# The long-wavelength assumption in the electric-quadrupole emission rate

The standard electric-quadrupole (E2) emission rate assumes that the photon's field varies at most linearly across the atom. For the 3d → 1s decay of hydrogen and hydrogen-like ions, the full spatial variation can be kept and the rate found in closed form. The assumption then turns out to overestimate the rate by a relative amount $\tfrac23(Z\alpha)^2$ in lowest order, where $Z$ is the nuclear charge number and $\alpha$ the fine-structure constant.

## Premises and conventions

One spinless, nonrelativistic electron of mass $m$ moves around a fixed point nucleus of charge $Ze$. It emits one photon into free space, and its coupling to the field is treated to first order in the Coulomb gauge. Units are SI, $a_0$ is the Bohr radius, $E_h=\alpha^2mc^2$ is the Hartree energy, and $a=a_0/Z$.

The photon has angular frequency $\omega$, wavenumber $k=\omega/c=2\pi/\lambda$ and polarization $\boldsymbol\epsilon$. Fermi's golden rule gives the rate per solid angle from an upper state $u$ to a lower state $l$:

$$\frac{dA}{d\Omega}=\frac{\alpha\omega}{2\pi m^2c^2}\left|\langle l|e^{-i\mathbf k\cdot\mathbf r}\,\boldsymbol\epsilon\cdot\mathbf p|u\rangle\right|^2 .$$

We sum over the lower sublevels and average over the $g_u$ upper ones. The result is independent of direction and polarization, so we may put $\mathbf k$ along $z$ and $\boldsymbol\epsilon$ along $x$, then multiply by $4\pi$ for the directions and by 2 for the polarizations:

$$A=\frac{4\alpha\omega}{g_um^2c^2}\sum_{u,l}|M|^2,\qquad M=\langle l|e^{-ikz}p_x|u\rangle . \tag{1}$$

## Where the assumption enters

Equation (1) places no condition on the size of the atom. The long-wavelength assumption, $ka\ll1$, enters when the exponential is cut off:

$$e^{-ikz}\approx1-ikz .$$

The first term describes a uniform field and gives electric-dipole (E1) emission. It vanishes between states of equal parity, such as 3d and 1s. The second term describes the field gradient. With $H$ the atomic Hamiltonian and $L_y=zp_x-xp_z$,

$$zp_x=\frac{im}{2\hbar}[H,xz]+\frac12L_y .$$

The $L_y$ part is the magnetic-dipole coupling, which drops out because $L_y$ annihilates an s state. The commutator is the E2 part. Since $E_l-E_u=-\hbar\omega$, its amplitude is

$$M_0=-\frac{km\omega}{2}\langle l|xz|u\rangle . \tag{2}$$

Define $C^{(2)}_q=\sqrt{4\pi/5}\,Y_{2q}$ with Condon–Shortley phases, so that $xz=r^2\,(C^{(2)}_{-1}-C^{(2)}_{1})/\sqrt6$. The line strength is

$$S=|\langle l\|r^2C^{(2)}\|u\rangle|^2=\sum_{u,l,q}|\langle l|r^2C^{(2)}_q|u\rangle|^2 .$$

By the Wigner–Eckart theorem each of the five components $q$ contributes $S/5$, and cross terms cancel in the sublevel sum. Hence $\sum|\langle l|xz|u\rangle|^2=S/15$, and Eq. (1) becomes

$$A_0=\frac{\alpha\,\omega^5S}{15\,c^4g_u} . \tag{3}$$

The subscript 0 marks the long-wavelength value. With $\lambda$ in ångströms and $S$ in units of $a_0^4$, this reads $A_0=KS/(g_u\lambda^5)$, where $K$ is 1.12 × 10¹⁸ s⁻¹.

## The uncorrected 3d → 1s rate

The Bohr energies give $\hbar\omega=\tfrac49Z^2E_h$, and therefore $ka=\tfrac49Z\alpha$. The radial functions are

$$R_{10}=\frac{2}{a^{3/2}}e^{-r/a},\qquad R_{32}=\frac{4}{81\sqrt{30}}\,\frac{r^2}{a^{7/2}}\,e^{-r/3a} .$$

Take the five real d orbitals as the upper sublevels, so $g_u=5$. The operator $e^{-ikz}p_x$ is odd in $x$ and even in $y$. One orbital shares this symmetry, namely $d_{xz}$, with angular part $\sqrt{15/4\pi}\,xz/r^2$. The sum in Eq. (1) therefore has a single term, whatever the value of $k$.

The angular integral in $\langle1s|xz|d_{xz}\rangle$ equals $1/\sqrt{15}$, so $S$ is the square of the radial integral:

$$\sqrt S=\int_0^\infty R_{10}R_{32}\,r^4\,dr=\frac{81\sqrt{30}}{256}\,a^2 .$$

Equation (3) then gives

$$A_0=\frac{\alpha^5Z^6}{1440}\,\frac{E_h}{\hbar} . \tag{4}$$

The power $Z^6$ combines $\omega^5\propto Z^{10}$ with $S\propto Z^{-4}$. For hydrogen with its nucleus held fixed, $S$ is 3.003 atomic units, $\lambda$ is 1025 Å, and $A_0$ is 594 s⁻¹.

The dipole decay 3p → 1s has the same frequency and so shows what one extra power of $kz$ costs. Its amplitude is $-im\omega\langle l|x|u\rangle$ and its radial integral is $\int_0^\infty R_{10}R_{31}r^3dr=27\sqrt6\,a/128$, with $R_{31}$ the normalized 3p radial function. Equation (1) with $g_u=3$ gives $A_{E1}=\alpha^3Z^4E_h/(96\hbar)$, so

$$\frac{A_0}{A_{E1}}=\frac{(Z\alpha)^2}{15}=\frac{27}{80}(ka)^2 .$$

For hydrogen this ratio is 3.55 × 10⁻⁶.

## Dropping the assumption

Return to Eq. (1) with the exponential intact. Because $p_x$ commutes with $e^{-ikz}$, integration by parts moves the derivative onto the 1s function, for which $\partial_x\psi_{1s}=-(x/ra)\,\psi_{1s}$:

$$M=-\frac{i\hbar}{a}\int\psi_{1s}\,\frac xr\,e^{-ikz}\,\psi_{xz}\,d^3r .$$

With $\mu=\cos\theta$, the azimuthal integral gives a factor $\pi$, and the polar integral is

$$\int_{-1}^{1}\mu(1-\mu^2)\,e^{-ikr\mu}\,d\mu=-4i\,\frac{j_2(kr)}{kr},$$

where $j_2$ is the spherical Bessel function of order 2. Collecting the normalization factors leaves one radial integral:

$$M=-\frac{\sqrt{15}\,\hbar}{a}\int_0^\infty R_{10}R_{32}\,\frac{j_2(kr)}{kr}\,r^2\,dr . \tag{5}$$

A photon emitted between angular momenta 2 and 0 of equal parity carries angular momentum 2 and even parity. Equation (5) is thus still pure E2 radiation: dropping the assumption changes the E2 amplitude and adds no further multipole.

### The first correction

The power series of the Bessel function is

$$\frac{j_2(kr)}{kr}=\sum_{n=0}^\infty\frac{(-1)^n(kr)^{2n+1}}{2^n\,n!\,(2n+5)!!}=\frac{kr}{15}\left[1-\frac{(kr)^2}{14}+\dots\right].$$

Its first term, inserted in Eq. (5), reproduces Eq. (2). Even powers of $k$ are absent, so the first correction comes from the cubic term of the exponential.

The product $R_{10}R_{32}$ is proportional to $r^2e^{-\beta r}$, with $\beta=4/(3a)$. The bracket is therefore averaged with the weight $r^5e^{-\beta r}$, which has the mean-square radius

$$\overline{r^2}=\frac{7!}{5!\,\beta^2}=\frac{42}{\beta^2} .$$

This gives $M/M_0=1-k^2\,\overline{r^2}/14+\dots$, and squaring doubles the relative change. The first correction to the rate is

$$\delta_1=-\frac{k^2\,\overline{r^2}}{7}=-\frac{27}{8}(ka)^2=-\frac23(Z\alpha)^2 . \tag{6}$$

The length that sets the correction is the root-mean-square radius of the weight, which is 4.86 times $a$. The sign is negative because the part of the wave that drives the transition is $\sin kz$, whose cubic term opposes the linear one.

### Summing the series

Define $\eta=k/\beta=Z\alpha/3$. Term $n$ of the series needs the integral $\int_0^\infty r^{2n+5}e^{-\beta r}dr=(2n+5)!/\beta^{2n+6}$. Using $(2n+5)!/(2n+5)!!=2^{n+2}(n+2)!$, we find for $\eta<1$

$$\frac{M}{M_0}=\sum_{n=0}^\infty(-1)^n\,\frac{(n+1)(n+2)}{2}\,\eta^{2n}=\frac{1}{(1+\eta^2)^3} .$$

The rate without the long-wavelength assumption is therefore

$$A=A_0\left[1+\frac{(Z\alpha)^2}{9}\right]^{-6} . \tag{7}$$

Taylor's theorem in the variable $\eta^2$ bounds what the first correction leaves out:

$$0<\frac{A}{A_0}-1-\delta_1<21\,\eta^4=\frac{7}{27}(Z\alpha)^4 .$$

## Size of the correction

The table evaluates Eqs. (4), (6) and (7) for hydrogen and three one-electron ions.

| Emitter | $Z$ | $\lambda$ (nm) | $A_0$ (s⁻¹) | First correction $\delta_1$ | Summed correction $A/A_0-1$ |
|---|---|---|---|---|---|
| H | 1 | 102.5 | 594 | −3.550 × 10⁻⁵ | −3.550 × 10⁻⁵ |
| Li²⁺ | 3 | 11.39 | 4.33 × 10⁵ | −3.195 × 10⁻⁴ | −3.194 × 10⁻⁴ |
| C⁵⁺ | 6 | 2.848 | 2.77 × 10⁷ | −0.001278 | −0.001277 |
| Si¹³⁺ | 14 | 0.5230 | 4.47 × 10⁹ | −0.006958 | −0.006930 |

In hydrogen the root-mean-square radius of the weight is 0.257 nm, over which the wave's phase advances by 0.0158 rad. The rate falls by 0.0211 s⁻¹, or 35.5 parts per million. The bound on all higher terms together is 7.35 × 10⁻¹⁰ of $A_0$.

Along the sequence of ions the orbitals shrink as $1/Z$, but the wavelength shrinks as $1/Z^2$. The smaller ion thus spans a larger fraction of its own wavelength, and the rate grows more slowly than $Z^6$. In Si¹³⁺ the reduction is 0.693 percent. Solving Eq. (7) for $Z$ shows that the relative reduction stays below a chosen tolerance $\tau$ when

$$Z<\frac3\alpha\sqrt{(1-\tau)^{-1/6}-1} .$$

A tolerance of 0.01 is met up to $Z$ = 16.

A nearly straight line of slope 2 traces the reduction $1-A/A_0$ of Eq. (7) against $Z$ on logarithmic axes, almost coinciding with the first correction $-\delta_1=\tfrac23(Z\alpha)^2$. The remainder $A/A_0-1-\delta_1$ rises more steeply, nearly as $Z^4$, but is still only 5.9 × 10⁻⁵ where the reduction crosses the tolerance $\tau$ = 0.01, at $Z$ = 16.8 with $Z$ treated as continuous.

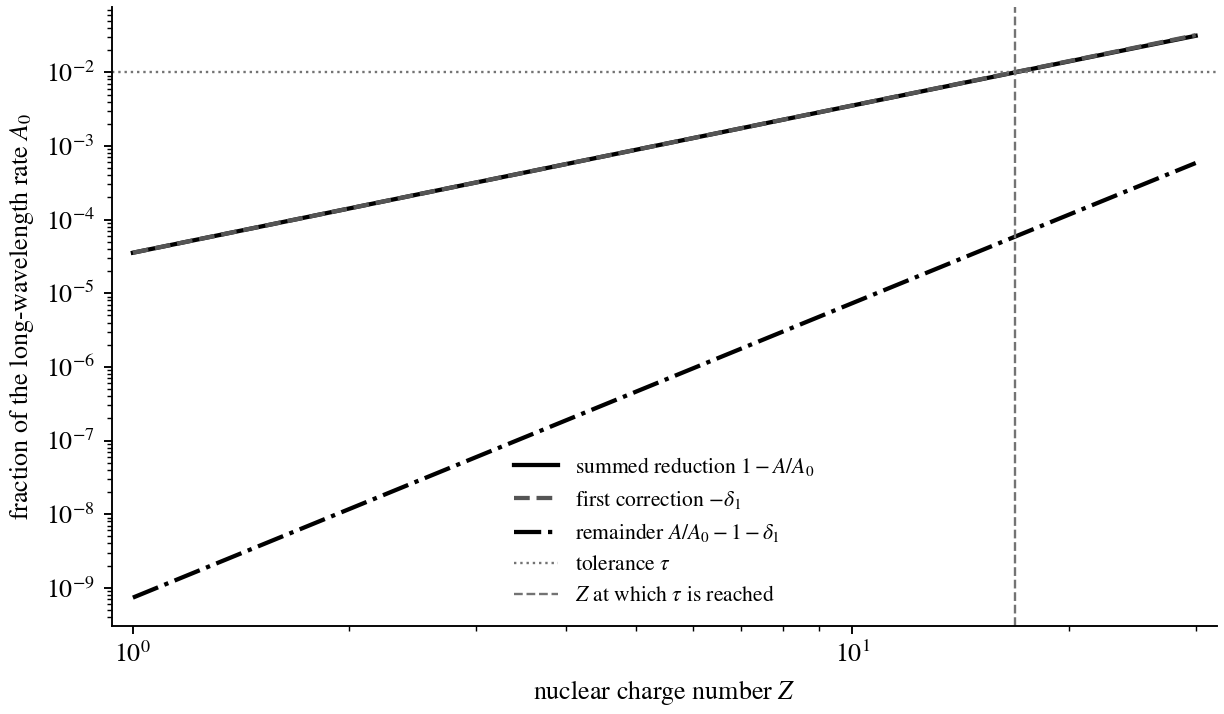

These figures belong to the stated model of a spinless Schrödinger electron and a fixed nucleus. In the 1s state $\langle p^2\rangle/(mc)^2=(Z\alpha)^2$, so the nonrelativistic premise is a truncation in the same parameter as Eq. (6). The coefficient $-\tfrac23$ is accordingly the contribution of the field's variation across the atom at that order, with the wave functions and the transition frequency held at their Schrödinger values.